# Appendix: Distance scaling of tip-enhanced Raman scattering in a one-mode model

## A.1 Premises

The model of an Ag tip above an isolated carbon nanotube has two elements: one dipole mode for the tip and one vibrating site for the sample. The nanotube is represented by a straight row of copies of this site, with zero diameter, and a thin sheet by a plane of copies. SI units are used, and the premises are as follows.

1. The sites lie in the plane $z=0$, in vacuum. The tip is a sphere of radius $R$ whose apex is a gap $d$ above the origin. It acts as a point dipole at its centre, at height $h=R+d$.
2. The tip mode is polarized along $z$, with polarizability $4\pi\varepsilon_0 fR^3$. The factor $f$ equals $f_L$ at the laser frequency and $f_S$ at the Stokes frequency, and it does not depend on $d$.
3. The fields are quasi-static, and the incident field $E_0\hat{\mathbf z}$ is uniform.
4. Each site has the same scalar Raman polarizability $\alpha$, and amplitudes are taken to first order in $\alpha$.
5. The near field dominates: the signal is the term in which the tip both drives the site and radiates the Stokes light.
6. The scattering is incoherent: the sites vibrate with independent, uniformly distributed phases.

## A.2 One site

A dipole $p\hat{\mathbf z}$ at the tip centre produces the field $p\,\mathbf g/4\pi\varepsilon_0$ at the in-plane position $\boldsymbol\rho$, where

$$
\mathbf g=\frac{-3h\boldsymbol\rho+(2h^2-\rho^2)\hat{\mathbf z}}{(h^2+\rho^2)^{5/2}},
\qquad
|\mathbf g|^2=\frac{4h^2+\rho^2}{(h^2+\rho^2)^4}.
\tag{A1}
$$

The laser induces $p=4\pi\varepsilon_0f_LR^3E_0$, so the site acquires the Stokes dipole $\mathbf q=\alpha f_LR^3E_0\,\mathbf g$. The dipole field tensor is symmetric and even in the separation. The $z$ component of the field of $\mathbf q$ at the tip centre is therefore $\mathbf g\cdot\mathbf q/4\pi\varepsilon_0$, and the Stokes dipole of the tip is

$$
p_S=f_SR^3\,\mathbf g\cdot\mathbf q=\alpha E_0f_Lf_SR^6\,|\mathbf g|^2 .
\tag{A2}
$$

We define the signal $S=|p_S/\alpha E_0|^2$, the radiated power in units of that of one site without the tip. With $u=\rho/h$ and $K=|f_Lf_S|^2R^{12}$,

$$
S=\frac{K}{h^{12}}\,w(u),
\qquad
w(u)=\frac{(4+u^2)^2}{(1+u^2)^8}.
\tag{A3}
$$

Under the apex $w(0)=16$, which gives the law for a point scatterer:

$$
S_0=\frac{16K}{(R+d)^{12}} .
\tag{A4}
$$

Excitation and emission each contribute $h^{-3}$ to the amplitude, and the power is the square of their product.

## A.3 A few sites

By premise 6 the cross terms between sites average to zero, so $S=Kh^{-12}\sum_jw(u_j)$ with $u_j=\rho_j/h$. We define the local exponent $n=-\partial\ln S/\partial\ln h$ at fixed $R$ and fixed site positions. Differentiation gives

$$
n=12-\frac{\sum_jm(u_j)}{\sum_jw(u_j)},
\qquad
m(u)=-u\,w'(u)=\frac{12u^2(4+u^2)(5+u^2)}{(1+u^2)^9}.
\tag{A5}
$$

Since $m>0$ for $u>0$, sites away from the axis lower the exponent below 12. For three sites at $x=0$ and $x=\pm a$, with $u=a/h$,

$$
S=\frac{2K}{h^{12}}\,[8+w(u)],
\qquad
n=12-\frac{m(u)}{8+w(u)} .
\tag{A6}
$$

This exponent tends to 12 both for $h\ll a$ and for $h\gg a$. Between these limits it has a minimum of 11.16 at $a/h=$ 0.45, so three sites do not reach 11. Any finite cluster returns to $n=12$ as $h\to\infty$, because all $u_j$ then tend to zero. A constant exponent below 12 thus requires a sample of unbounded extent.

## A.4 Line and sheet

We now take the site spacing to be small compared with $h$, so that the sum over sites can be replaced by an integral. For a uniform line passing under the apex, with $\lambda$ sites per unit length, the sum becomes $\lambda h\int du$. For a uniform sheet with $\sigma$ sites per unit area it becomes $\sigma h^2\int 2\pi u\,du$. With $s=1+u^2$ the weight splits into three powers,

$$
w=s^{-6}+6s^{-7}+9s^{-8}.
$$

The line needs the integrals

$$
J_k=\int_{-\infty}^{\infty}\frac{du}{(1+u^2)^k}=\frac{\pi}{4^{k-1}}\binom{2k-2}{k-1},
$$

and the sheet needs $\int_0^\infty 2\pi u\,s^{-k}\,du=\pi/(k-1)$. The results are

$$
S_1=\frac{C_1\lambda K}{(R+d)^{11}},
\qquad C_1=J_6+6J_7+9J_8,
\tag{A7}
$$

$$
S_2=\frac{C_2\sigma K}{(R+d)^{10}},
\qquad C_2=\pi\left(\frac15+1+\frac97\right)=\frac{87\pi}{35}.
\tag{A8}
$$

Numerically, $C_1=$ 10.95 and $C_2=$ 7.809. The ratios $S_1/S_0=C_1\lambda h/16$ and $S_2/S_0=C_2\sigma h^2/16$ are effective numbers of contributing sites. They grow as $h$ and $h^2$ when the tip retracts, and this growth removes one and two powers from the law for a point.

## A.5 Numbers

We assume $R=$ 15 nm, $f_L=f_S=f=$ 20, and a site spacing $a=$ 4 nm, with $\lambda=1/a$ and $\sigma=1/a^2$. All values below belong to this model. At a gap $d_0=$ 1 nm the dipole height is $h_0=$ 16 nm and $S_0=$ 1.18 × 10⁶. The effective number of sites is 2.74 for the line and 7.81 for the sheet.

The first table gives the finite sums at this gap for a chain of $N$ sites and a square patch of $N\times N$ sites, both centred under the apex. The exponents follow from Eq. (A5).

| $N$ | Chain, $S/S_1$ | Chain, $n$ | Patch, $S/S_2$ | Patch, $n$ |
|---|---|---|---|---|
| 1 | 0.365 | 12 | 0.128 | 12 |
| 3 | 0.829 | 11.51 | 0.666 | 11.04 |
| 5 | 0.968 | 11.15 | 0.923 | 10.35 |
| 9 | 0.999 | 11.01 | 0.997 | 10.02 |
| 17 | 1.000 | 11.00 | 1.000 | 10.00 |

At $N=17$ both signals and both exponents agree with Eqs. (A7) and (A8) to better than one part in $10^4$.

Flat stretches at $n=11$ for the chain and $n=10$ for the patch appear in the $N=17$ curves when the exponent of Eq. (A5) is plotted against the spacing $a$ at fixed $h_0=$ 16 nm, whereas the $N=3$ curves only dip and turn back before reaching these values. The line and sheet laws hold where the spacing is small compared with $h_0$ and the cluster is still wide enough to cover the near field. On either side the exponent returns to 12, at small $a$ because the whole cluster acts as a point and at large $a$ because only the site under the apex contributes.

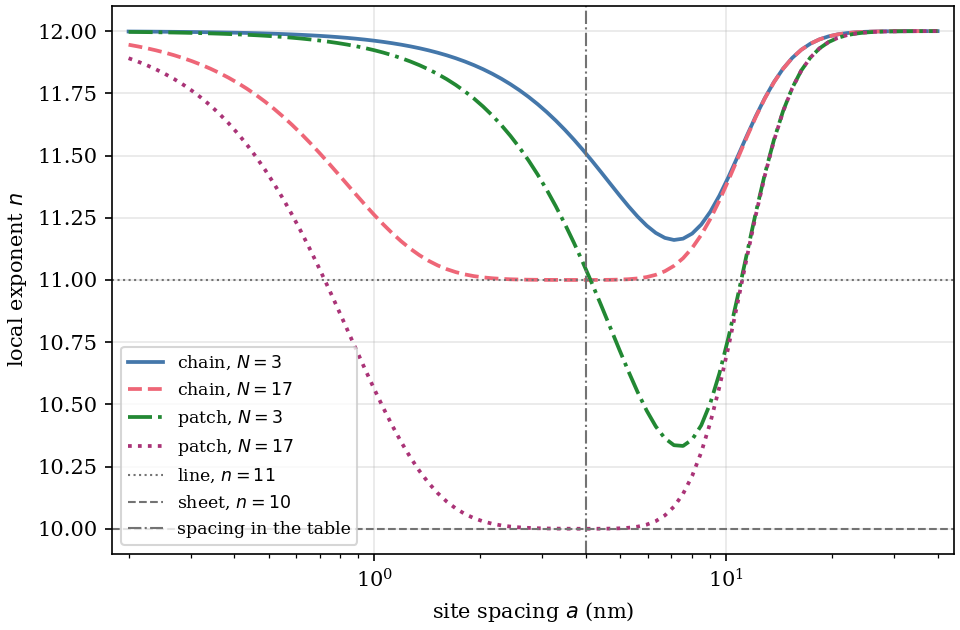

The second table gives the retraction curves $S(d)/S(d_0)=[h_0/(R+d)]^n$.

| $d$ (nm) | Point, $n=12$ | Line, $n=11$ | Sheet, $n=10$ |
|---|---|---|---|
| 2 | 0.483 | 0.513 | 0.545 |
| 4 | 0.127 | 0.151 | 0.179 |
| 8 | 0.0128 | 0.0185 | 0.0265 |

The signal halves after a retraction $h_0(2^{1/n}-1)$. This is 0.951 nm for the point, 1.04 nm for the line that represents the nanotube, and 1.15 nm for the sheet.

## A.6 Comparison with the general statement

The exponents follow from homogeneity. Equation (A1) has the form $\mathbf g=h^{-3}\mathbf G(\mathbf u)$ with $\mathbf u=\boldsymbol\rho/h$. Replace the scalar $\alpha$ by $\alpha\mathsf T$, where $\mathsf T$ is any constant dimensionless tensor. The factor $|\mathbf g|^2$ in Eq. (A2) then becomes $\mathbf g\cdot\mathsf T\mathbf g$. A uniform incoherent sample of dimension $D$ and density $\nu_D$ that contains the origin, with a site spacing small compared with $h$, gives

$$
S_D=\frac{\nu_DK}{(R+d)^{12-D}}\int|\mathbf G\cdot\mathsf T\mathbf G|^2\,d^Du .
\tag{A9}
$$

For $D=0$ the integral stands for the value at the origin and $\nu_0=1$. For $D=1$ and $D=2$ it converges, because the integrand falls at least as fast as $u^{-12}$. Provided the prefactor is nonzero, the exponent is 12 for a point, 11 for a line and 10 for a sheet. Equations (A4), (A7) and (A8) are the case $\mathsf T=\mathsf 1$. Three variations of the model show what the conditions contribute.

**Raman tensor.** Under the apex $\mathbf G=2\hat{\mathbf z}$, so the point law requires $T_{zz}\neq0$. A model nanotube that responds along its axis, $\mathsf T=\hat{\mathbf x}\hat{\mathbf x}$, has the weight $81u^4/(1+u^2)^{10}$. This vanishes under the apex and peaks at $x=\pm h/2$. Its integral is $81\,B(5/2,15/2)=$ 0.555, where $B$ is the Euler beta function. This number replaces $C_1$ in Eq. (A7), and the exponent remains 11.

**Incoherence.** If all sites vibrate in phase, the amplitudes are integrated before squaring, and the exponent becomes $12-2D$. For scalar sites the amplitude weight is $s^{-3}+3s^{-4}$, which gives

$$
S_1^{\rm coh}=\left(\frac{21\pi}{16}\right)^2\frac{\lambda^2K}{h^{10}},
\qquad
S_2^{\rm coh}=\left(\frac{3\pi}{2}\right)^2\frac{\sigma^2K}{h^{8}}.
\tag{A10}
$$

An in-phase line and an incoherent sheet thus share the exponent 10.

**Near-field dominance.** For the scalar site under the apex and real positive $f_L=f_S=f$, restoring the direct illumination and the direct emission gives each of the two steps the amplitude factor $1+\eta$, with $\eta=2f(R/h)^3$. Then

$$
S=(1+\eta)^4,
\qquad
n=\frac{12\,\eta}{1+\eta}.
\tag{A11}
$$

Equation (A4) is the term $\eta^4$, so premise 5 means $\eta\gg1$ for this site. At $d=$ 1 nm the model has $\eta=$ 33.0 and Eq. (A11) gives $n=$ 11.6. At $d=$ 8 nm the values are $\eta=$ 11.1 and $n=$ 11.0. The exponent of the total signal from this site approaches 12 from below as $\eta$ grows.